\section*{Two apparent activation energies of blistering: solution key}

\subsection*{Problem}

A layer $0<x<L$ of a model of heavily boron-doped silicon contains hydrogen, which collects in a plane of cavities at $x=0$ during an anneal at constant temperature $T$. Write $\beta=1/(k_BT)$, with $k_B$ the Boltzmann constant. The premises are the following.

\begin{enumerate}
\item Mobile hydrogen, of concentration $n$, occupies interstitial sites of density $N_s$ and moves by diffusion alone, with $D=D_0e^{-\beta E_m}$.
\item Each boron atom is one immobile trap. The traps have the uniform density $N_t\ll N_s$ and hold the hydrogen concentration $n_t$. A trap lies lower in energy than an interstitial site by $E_b>0$, with no entropy of binding.
\item A site of either kind holds at most one atom, and both kinds are sparsely occupied: $n\ll N_s$ and $n_t\ll N_t$.
\item At $t=0$ all hydrogen is mobile, with the uniform concentration $n_0$. The cavity plane absorbs every mobile atom that reaches it, and no hydrogen crosses $x=L$.
\item A blister appears at the time $t_b$ at which a fraction $f$ of the hydrogen, $0<f<1$, has reached the cavities.
\item The parameters $D_0$, $E_m$, $E_b$, $N_s$, $N_t$, $L$ and $f$ do not depend on temperature.
\end{enumerate}

The apparent activation energy of a time is the slope of its Arrhenius plot; for the blistering time,
\begin{equation}
E_{\mathrm{app}}=\frac{d\ln t_b}{d\beta}.
\label{eq:def}
\end{equation}

(a) Find the equilibrium ratio of trapped to mobile hydrogen. (b) Solve a model with one mobile state and one trapped state. (c) Find its mean delivery time and its blistering time. (d) Find and discuss $E_{\mathrm{app}}$. (e) Compare with diffusion through the whole layer. (f) Evaluate the results for a set of model parameters.

\subsection*{(a) The trapping constant}

In equilibrium both kinds of site share one chemical potential. The ratios of filled to empty sites therefore differ by the Boltzmann factor of the binding energy:
\begin{equation}
\frac{n_t}{N_t-n_t}=e^{\beta E_b}\,\frac{n}{N_s-n}.
\end{equation}
By premise 3 the denominators become $N_t$ and $N_s$, so that
\begin{equation}
K\equiv\left(\frac{n_t}{n}\right)_{\mathrm{eq}}=c\,e^{\beta E_b},
\qquad c=\frac{N_t}{N_s}.
\label{eq:K}
\end{equation}
The trapped fraction in equilibrium is $K/(1+K)$. Although $c\ll1$, the constant $K$ exceeds 1 at sufficiently low temperature.

Let $a$ be the rate at which a mobile atom is captured and $b$ the rate at which a trapped atom is released. With sparse occupation neither rate depends on the hydrogen concentration. Detailed balance, $an=bn_t$ in equilibrium, fixes their ratio:
\begin{equation}
\frac{a}{b}=K.
\label{eq:balance}
\end{equation}

\subsection*{(b) The two-state model}

Replace the whole layer by one mobile state, with probability $p$, and one trapped state, with probability $q$. The mobile state drains into the cavities at the rate
\begin{equation}
g=\frac{3D}{L^2}.
\label{eq:g}
\end{equation}
Part (e) shows that the factor 3 gives the model the same mean delivery time as the layer. Without the trapped state the single time scale would be $1/g$, whose Arrhenius slope is $E_m$ at every temperature, so the second state is needed for a second slope. The rate equations are
\begin{equation}
\frac{dp}{dt}=-(g+a)\,p+b\,q,
\qquad
\frac{dq}{dt}=a\,p-b\,q,
\label{eq:rates}
\end{equation}
with $p(0)=1$ and $q(0)=0$. The fraction not yet delivered is $S=p+q$. Adding the two equations gives $dS/dt=-gp$, so $S$ decreases with time.

Solutions proportional to $e^{-st}$ require
\begin{equation}
P(s)\equiv s^2-(g+a+b)\,s+gb=0,
\label{eq:poly}
\end{equation}
and the two decay rates are
\begin{equation}
s_\pm=\frac12\left[g+a+b\pm\sqrt{(g+a+b)^2-4gb}\,\right].
\label{eq:roots}
\end{equation}
Direct substitution gives $P(g)=-ag$, $P(b)=-ab$ and $P(a+b)=-ag$. These three values are negative, so the roots are real and distinct, and each of $g$, $b$ and $a+b$ lies between them. Both roots are positive because their sum and their product are positive.

The initial conditions $S(0)=1$ and $dS/dt=-g$ at $t=0$ fix the two amplitudes:
\begin{equation}
S(t)=(1-B)\,e^{-s_-t}+B\,e^{-s_+t},
\qquad
B=\frac{g-s_-}{s_+-s_-}.
\label{eq:S}
\end{equation}
Since $s_-<g<s_+$, the weight $B$ lies between 0 and 1. The probabilities follow from $p=-g^{-1}\,dS/dt$ and $q=S-p$.

\subsection*{(c) Mean delivery time and blistering time}

The arrival times at the cavities have the probability density $-dS/dt$. Integration by parts gives their mean as $\tau=\int_0^\infty S\,dt$. Integrate $dS/dt=-gp$ and the second of Eqs.~\eqref{eq:rates} over all time, using $S(0)=1$, $q(0)=0$ and the decay of both probabilities:
\begin{equation}
\int_0^\infty p\,dt=\frac1g,
\qquad
\int_0^\infty q\,dt=\frac ab\int_0^\infty p\,dt=\frac Kg.
\end{equation}
An atom thus spends the mean time $1/g$ in the mobile state and $K/g$ in the trapped state. The sum is
\begin{equation}
\tau=\frac{1+K}{g}=\frac{L^2(1+K)}{3D}.
\label{eq:tau}
\end{equation}
The rates $a$ and $b$ enter through their ratio alone, so Eq.~\eqref{eq:tau} holds for every speed of exchange between the two states.

The blistering time is the root of $S(t_b)=1-f$. To reduce it to $\tau$, compare the drain rate with the rate $a+b$ at which the two states equilibrate when $g=0$:
\begin{equation}
\varepsilon=\frac{g}{a+b}=\frac{1}{b\tau}.
\label{eq:eps}
\end{equation}
The sum and product of the roots of Eq.~\eqref{eq:poly} give
\begin{equation}
\frac1{s_-}+\frac1{s_+}=\frac{g+a+b}{gb}=\tau+\frac1b.
\end{equation}
Because $s_+>b$, the difference $1/s_--\tau=1/b-1/s_+$ lies between 0 and $1/b$. Because $0<s_-<g<s_+$, we have $B<g/s_+$, and $s_+>a+b$ then gives $B<\varepsilon$. Together,
\begin{equation}
1<\frac{1}{s_-\tau}<1+\varepsilon,
\qquad 0<B<\varepsilon.
\label{eq:bounds}
\end{equation}
Local equilibrium is the limit $\varepsilon\to0$ at fixed $g$ and $K$. By Eq.~\eqref{eq:bounds} the fast term of Eq.~\eqref{eq:S} then vanishes and $s_-\to1/\tau$. Hence $S=e^{-t/\tau}$, and
\begin{equation}
t_b=\tau\ln\frac1{1-f}=\frac13\ln\!\left(\frac1{1-f}\right)\frac{L^2(1+K)}{D}.
\label{eq:tb}
\end{equation}

\subsection*{(d) The apparent activation energy}

By premise 6, Eq.~\eqref{eq:tb} has the form
\begin{equation}
\ln t_b=\mathrm{const}+\beta E_m+\ln\!\left(1+c\,e^{\beta E_b}\right).
\label{eq:lnt}
\end{equation}
With $dK/d\beta=E_bK$, the definition \eqref{eq:def} gives
\begin{equation}
\boxed{E_{\mathrm{app}}=E_m+E_b\,\frac{K}{1+K}}
\label{eq:Eapp}
\end{equation}
The binding energy is weighted by the equilibrium trapped fraction. Equation~\eqref{eq:Eapp} is the slope for $t_b$ in local equilibrium and, by Eq.~\eqref{eq:tau}, the slope for $\tau$ at any $\varepsilon$.

A second differentiation gives
\begin{equation}
\frac{dE_{\mathrm{app}}}{d\beta}=E_b^2\,\frac{K}{(1+K)^2}>0,
\end{equation}
so $E_{\mathrm{app}}$ falls steadily as the temperature rises. For $K\gg1$ the time is proportional to $c\,e^{\beta(E_m+E_b)}$, with slope $E_m+E_b$. For $K\ll1$ it is proportional to $e^{\beta E_m}$, with slope $E_m$. These two straight lines of the Arrhenius plot cross where $K=1$, that is, at
\begin{equation}
k_BT^*=\frac{E_b}{\ln(N_s/N_t)}.
\label{eq:Tstar}
\end{equation}
At $T^*$ the time is twice the value on either line, and the slope is halfway between them, $E_{\mathrm{app}}=E_m+E_b/2$.

The change of slope is spread over a range of temperature. The trapped fraction is $9/10$ at $K=9$ and $1/10$ at $K=1/9$, which by Eq.~\eqref{eq:K} occur at
\begin{equation}
k_BT_{\mathrm{lo}}=\frac{E_b}{\ln(1/c)+\ln9},
\qquad
k_BT_{\mathrm{hi}}=\frac{E_b}{\ln(1/c)-\ln9},
\label{eq:window}
\end{equation}
where the second formula requires $c<1/9$. As $\beta\to0$, $K$ tends to $c$ and $E_{\mathrm{app}}$ tends to $E_m+E_b\,c/(1+c)$. The high-temperature slope therefore approaches $E_m$ to within $cE_b$, which is where the dilution of the traps is used.

Two anneals at $T_1<T_2$, with trapping constants $K_1$ and $K_2$, yield the chord of Eq.~\eqref{eq:lnt}:
\begin{equation}
E_{12}=\frac{\ln[t_b(T_1)/t_b(T_2)]}{\beta_1-\beta_2}
=E_m+\frac{1}{\beta_1-\beta_2}\ln\frac{1+K_1}{1+K_2}.
\label{eq:chord}
\end{equation}
This is the average of $E_{\mathrm{app}}$ over the interval of $\beta$, so it lies strictly between $E_m$ and $E_m+E_b$. The difference between a low-temperature chord and a high-temperature chord is consequently smaller than $E_b$.

\subsection*{(e) Comparison with the whole layer}

With position restored, the same premises give
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial x^2}-an+bn_t,
\qquad
\frac{\partial n_t}{\partial t}=an-bn_t,
\label{eq:pde}
\end{equation}
with $n=0$ at $x=0$ and $\partial n/\partial x=0$ at $x=L$. The functions $\sin k_jx$, with $k_j=(2j+1)\pi/(2L)$ and $j=0,1,2,\dots$, satisfy both boundary conditions. Expanding the uniform initial profile in them, write
\begin{equation}
\begin{pmatrix}n\\ n_t\end{pmatrix}
=n_0\sum_{j=0}^\infty\frac{4}{(2j+1)\pi}
\begin{pmatrix}p_j(t)\\ q_j(t)\end{pmatrix}\sin k_jx,
\end{equation}
with $p_j(0)=1$ and $q_j(0)=0$. Each pair $(p_j,q_j)$ obeys Eqs.~\eqref{eq:rates} with $g$ replaced by $g_j=Dk_j^2$. The layer is thus a set of independent two-state models with a common $K$.

The average of $\sin k_jx$ over the layer is $2/[(2j+1)\pi]$, so the fraction not yet delivered is
\begin{equation}
S_{\mathrm{layer}}(t)=\sum_{j=0}^\infty w_j\,S(t;g_j),
\qquad
w_j=\frac{8}{(2j+1)^2\pi^2},
\label{eq:modes}
\end{equation}
where $S(t;g_j)$ is Eq.~\eqref{eq:S} for the drain rate $g_j$, and the weights add up to 1. Apply Eq.~\eqref{eq:tau} to each mode and use $\sum_j(2j+1)^{-4}=\pi^4/96$:
\begin{equation}
\tau_{\mathrm{layer}}=(1+K)\sum_{j=0}^\infty\frac{w_j}{g_j}
=\frac{L^2(1+K)}{D}\,\frac{32}{\pi^4}\,\frac{\pi^4}{96}
=\frac{L^2(1+K)}{3D}.
\end{equation}
This equals the two-state result for every speed of exchange, which justifies Eq.~\eqref{eq:g}.

The general statement concerns local equilibrium, $n_t=Kn$ at every point. The total concentration is then $C=n+n_t=(1+K)\,n$, and the sum of Eqs.~\eqref{eq:pde} becomes
\begin{equation}
\frac{\partial C}{\partial t}=\frac{D}{1+K}\,\frac{\partial^2C}{\partial x^2}.
\end{equation}
In the variables $x/L$ and $\theta=Dt/[(1+K)L^2]$, neither this equation nor the initial and boundary conditions for $C/n_0$ contain a parameter. The delivered fraction is therefore a function of $\theta$ alone, and it reaches $f$ at a value $\theta_f$ that does not depend on temperature:
\begin{equation}
\boxed{t_b^{\mathrm{layer}}=\theta_f\,\frac{L^2(1+K)}{D}}
\label{eq:general}
\end{equation}
To find $\theta_f$, put the local-equilibrium form $S(t;g_j)=\exp[-g_jt/(1+K)]$ into Eq.~\eqref{eq:modes}. The limit may be taken term by term, since $0\le S\le1$ and the weights have a finite sum. The result is
\begin{equation}
\sum_{j=0}^\infty w_j\exp\!\left[-\frac{(2j+1)^2\pi^2}{4}\,\theta_f\right]=1-f.
\label{eq:theta}
\end{equation}
The left side falls monotonically from 1 to 0, so the root is unique.

Equations~\eqref{eq:tb} and \eqref{eq:general} differ by the constant factor $\ln[1/(1-f)]/(3\theta_f)$, which drops out of the derivative \eqref{eq:def}. In local equilibrium the two-state model and the layer therefore have the same $E_{\mathrm{app}}$ at every temperature, and the same $T^*$.

\subsection*{(f) Numbers}

All parameters here are assumed, and the results belong to the model. Take $N_s=5 \times 10^{22}\,\mathrm{cm^{-3}}$, a boron density $N_t=5 \times 10^{19}\,\mathrm{cm^{-3}}$, $E_m=1.0\,\mathrm{eV}$, $E_b=0.4\,\mathrm{eV}$, $D_0=0.001\,\mathrm{cm^2/s}$, $L=200\,\mathrm{nm}$ and $f=0.5$. For capture, take the Smoluchowski rate of diffusion-limited reaction with dilute absorbing spheres, $a=4\pi rDN_t$, with an assumed radius $r=0.5\,\mathrm{nm}$. Equation~\eqref{eq:balance} then gives $b=a/K$.

\paragraph{Local equilibrium.} The diffusivity cancels in $g/a$, so at every temperature
\begin{equation}
\varepsilon=\frac ga\,\frac{K}{1+K}<\frac{3}{4\pi rN_tL^2}=2.39 \times 10^{-4}.
\end{equation}
At $T=700\,\mathrm{K}$ the rates are $g=0.474\,\mathrm{s^{-1}}$, $a=1980\,\mathrm{s^{-1}}$ and $b=2620\,\mathrm{s^{-1}}$, so $\varepsilon=1.03 \times 10^{-4}$. Equations~\eqref{eq:roots} and \eqref{eq:S} give $s_-=0.269\,\mathrm{s^{-1}}$, $s_+=4600\,\mathrm{s^{-1}}$ and $B=4.44 \times 10^{-5}$. Solving $S(t_b)=1-f$ with both exponentials gives $t_b=2.57\,\mathrm{s}$. Its relative deviation from Eq.~\eqref{eq:tb} is $-2.0 \times 10^{-5}$, smaller in magnitude than $\varepsilon$.

\paragraph{Times and slopes.} The root of Eq.~\eqref{eq:theta} is $\theta_f=0.197$, while the two-state coefficient in Eq.~\eqref{eq:tb} is $0.231$. The two-state blistering time is thus $1.17$ times that of the layer at every temperature. The table follows from Eqs.~\eqref{eq:K}, \eqref{eq:tau}, \eqref{eq:tb}, \eqref{eq:general} and \eqref{eq:Eapp}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $K$ & $\tau$ (s) & $t_b$ (s) & $t_b^{\mathrm{layer}}$ (s) & $E_{\mathrm{app}}$ (eV)\\
\hline
$500$ & $10.8$ & $1.88 \times 10^{4}$ & $1.31 \times 10^{4}$ & $1.11 \times 10^{4}$ & $1.37$\\
$600$ & $2.29$ & $110$ & $76.3$ & $65.0$ & $1.28$\\
$700$ & $0.758$ & $3.71$ & $2.57$ & $2.19$ & $1.17$\\
$800$ & $0.331$ & $0.354$ & $0.245$ & $0.209$ & $1.10$\\
$1000$ & $0.104$ & $0.0161$ & $0.0112$ & $0.00952$ & $1.04$\\
\hline
\end{tabular}
\end{center}

\paragraph{Crossover.} With $c=0.00100$, Eq.~\eqref{eq:Tstar} gives $T^*=672\,\mathrm{K}$, where $E_{\mathrm{app}}=1.20\,\mathrm{eV}$. By Eq.~\eqref{eq:window} the crossover extends from $T_{\mathrm{lo}}=510\,\mathrm{K}$ to $T_{\mathrm{hi}}=985\,\mathrm{K}$. The low-temperature limit of the slope is $1.40\,\mathrm{eV}$, and the high-temperature limit exceeds $E_m$ by $0.40\,\mathrm{meV}$.

\paragraph{Two measured slopes in the model.} By Eq.~\eqref{eq:chord}, anneals at $500\,\mathrm{K}$ and $600\,\mathrm{K}$ yield $1.33\,\mathrm{eV}$, and anneals at $800\,\mathrm{K}$ and $1000\,\mathrm{K}$ yield $1.06\,\mathrm{eV}$. One migration barrier and one kind of trap thus produce two apparent activation energies. Their difference, $0.265\,\mathrm{eV}$, is smaller than the binding energy $E_b=0.4\,\mathrm{eV}$, as part (d) requires.

The plot below shows $E_{\mathrm{app}}$ from Eq.~\eqref{eq:Eapp} against the anneal temperature, for $E_m=1.0\,\mathrm{eV}$, $E_b=0.4\,\mathrm{eV}$ and $c=0.00100$. The curve falls steadily from near $E_m+E_b$, where most of the hydrogen is trapped, toward $E_m$, where most of it is mobile, and is halfway between them at $T^*=672\,\mathrm{K}$. The two pairs of anneals lie on opposite sides of $T^*$, but at temperatures where the curve has reached neither limit.

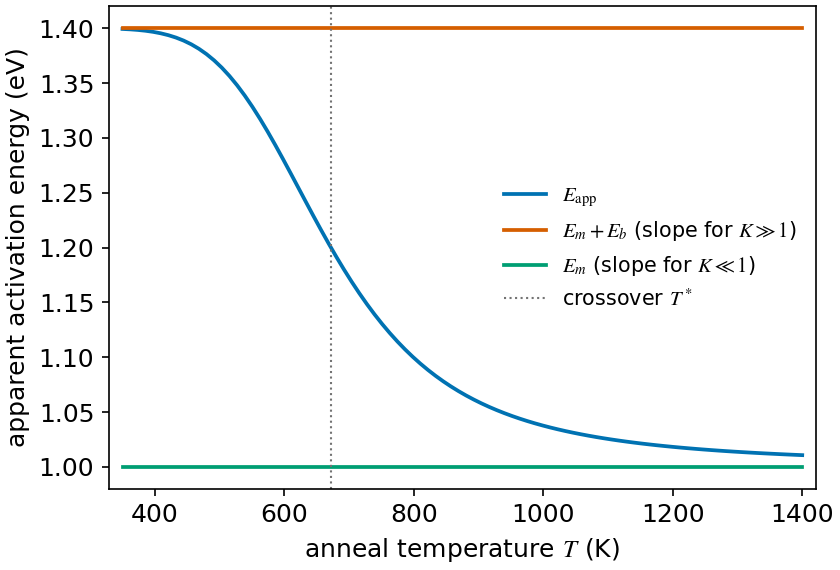

